\section*{Locating a thin Ta barrier in Cu}

I want the mixing length $w$, the escape depth $q$, the equivalent Ta thickness $d$ and the layer position $z_0$ from an Auger sputter profile.

\subsection*{Data}

I made these data for the exercise and rounded them. Here $z$ is the sputtered depth and $S$ the Ta signal divided by that of bulk Ta.

\begin{center}
\begin{tabular}{lcccc}
reading & 1 & 2 & 3 & 4\\
$z$ (nm) & 17.9 & 18.7 & 19.0 & 21.4\\
$S$ & 0.0151 & 0.0573 & 0.183 & 0.0248
\end{tabular}
\end{center}

Each $S$ has an independent relative standard error $r=2\,\%$. A second profile with the same depth origin and independent errors gives the area $A=0.30\pm0.01$ nm and the centroid $z_c=19.76\pm0.02$ nm. Both moments include the leading exponential continued to $z=-\infty$. I take the depth scale as error-free.

\subsection*{Model}

I treat the barrier as a sheet of zero width carrying the Ta volume per area $d\le w$. Sputtering is non-preferential, the zone from $z$ to $z+w$ is fully mixed, and $q$, measured along the surface normal, is the same in Ta and Cu. A Ta volume fraction $X$ at depth $s$ below the surface contributes $X e^{-s/q}\,ds/q$.

Before the zone reaches the sheet, the sheet lies at depth $z_0-z$:
\begin{equation}
S=\frac dq\,e^{-(z_0-z)/q},\qquad z<z_0-w .
\end{equation}
On contact, $X=d/w$. Afterwards pure Cu enters from below, so $w\,dX/dz=-X$. Integrating the escape weight over the zone gives $1-e^{-w/q}$, hence
\begin{equation}
S=\frac dw\left(1-e^{-w/q}\right)e^{-(z-z_0+w)/w},\qquad z>z_0-w .
\end{equation}

The two branches have areas $d\,e^{-w/q}$ and $d(1-e^{-w/q})$, so $A=d$. About $z_0$, the first branch has mean position $-(w+q)$ and the second has mean position $0$. Therefore
\begin{equation}
z_c=z_0-\Delta,\qquad \Delta=(w+q)e^{-w/q}.
\end{equation}

\subsection*{Inversion}

I assign readings 1 and 2 to the first branch, 3 and 4 to the second. Their ratios remove the prefactors:
\begin{equation}
q=\frac{z_2-z_1}{\ln(S_2/S_1)},\qquad
w=\frac{z_4-z_3}{\ln(S_3/S_4)} .
\end{equation}
This gives $q=0.600$ nm and $w=1.201$ nm. The area gives $d=0.30$ nm. With $\Delta=0.243$ nm, the position is $z_0=z_c+\Delta=20.003$ nm.

The branches meet at $z_0-w=18.80$ nm, between readings 2 and 3, which confirms the assignment. The absolute heights were not used. The model predicts $S_1=0.0150$ and $S_3=0.183$, each within $r$ of its reading.

\subsection*{Errors}

To first order,
\begin{equation}
\delta q=-\frac{q^2}{z_2-z_1}\left(\frac{\delta S_2}{S_2}-\frac{\delta S_1}{S_1}\right),
\end{equation}
and $w$ follows in the same way from readings 3 and 4. Independent errors add in squares:
\begin{equation}
\sigma_q=\frac{\sqrt2\,r q^2}{z_2-z_1},\qquad
\sigma_w=\frac{\sqrt2\,r w^2}{z_4-z_3}.
\end{equation}
For the position I need
\begin{equation}
\frac{\partial\Delta}{\partial w}=-\frac wq e^{-w/q},\qquad
\frac{\partial\Delta}{\partial q}=\left(1+\frac wq+\frac{w^2}{q^2}\right)e^{-w/q}.
\end{equation}
Since $q$, $w$ and $z_c$ have independent errors,
\begin{equation}
\sigma_{z_0}^2=\sigma_{z_c}^2+\left(\frac{\partial\Delta}{\partial w}\sigma_w\right)^2+\left(\frac{\partial\Delta}{\partial q}\sigma_q\right)^2 .
\end{equation}

\begin{center}
\begin{tabular}{lcc}
parameter & value (nm) & standard error (nm)\\
$q$ & 0.600 & 0.013\\
$w$ & 1.201 & 0.017\\
$d$ & 0.30 & 0.01\\
$z_0$ & 20.003 & 0.024
\end{tabular}
\end{center}

Reading the centroid as the layer position would place the barrier too shallow by $\Delta$, which exceeds $\sigma_{z_0}$.

The centroid shift $\Delta$ is compared with the standard error $\sigma_{z_0}$ as the mixing length $w$ varies, with $q=0.600$ nm, $\sigma_q$, $\sigma_{z_c}$, $r$ and the spacing $z_4-z_3$ held at their values above. At the $w$ of this profile the shift is 0.243 nm and the standard error 0.024 nm. The shift falls as $w$ grows and drops below the standard error only when $w$ is several times $q$.

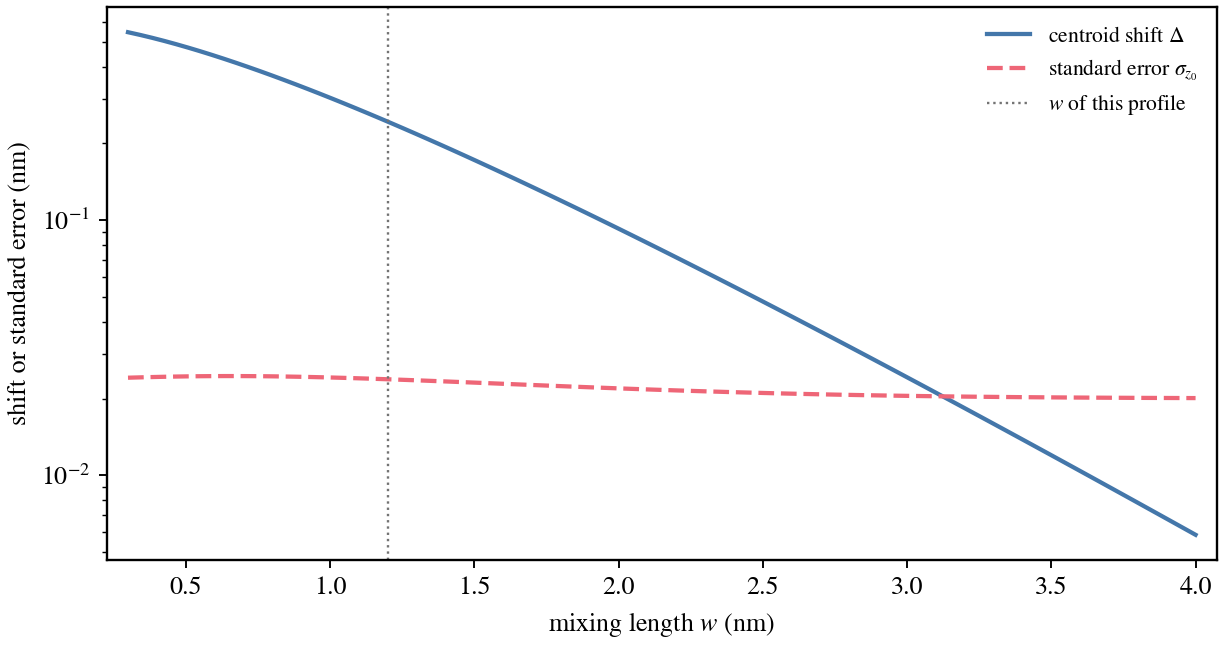

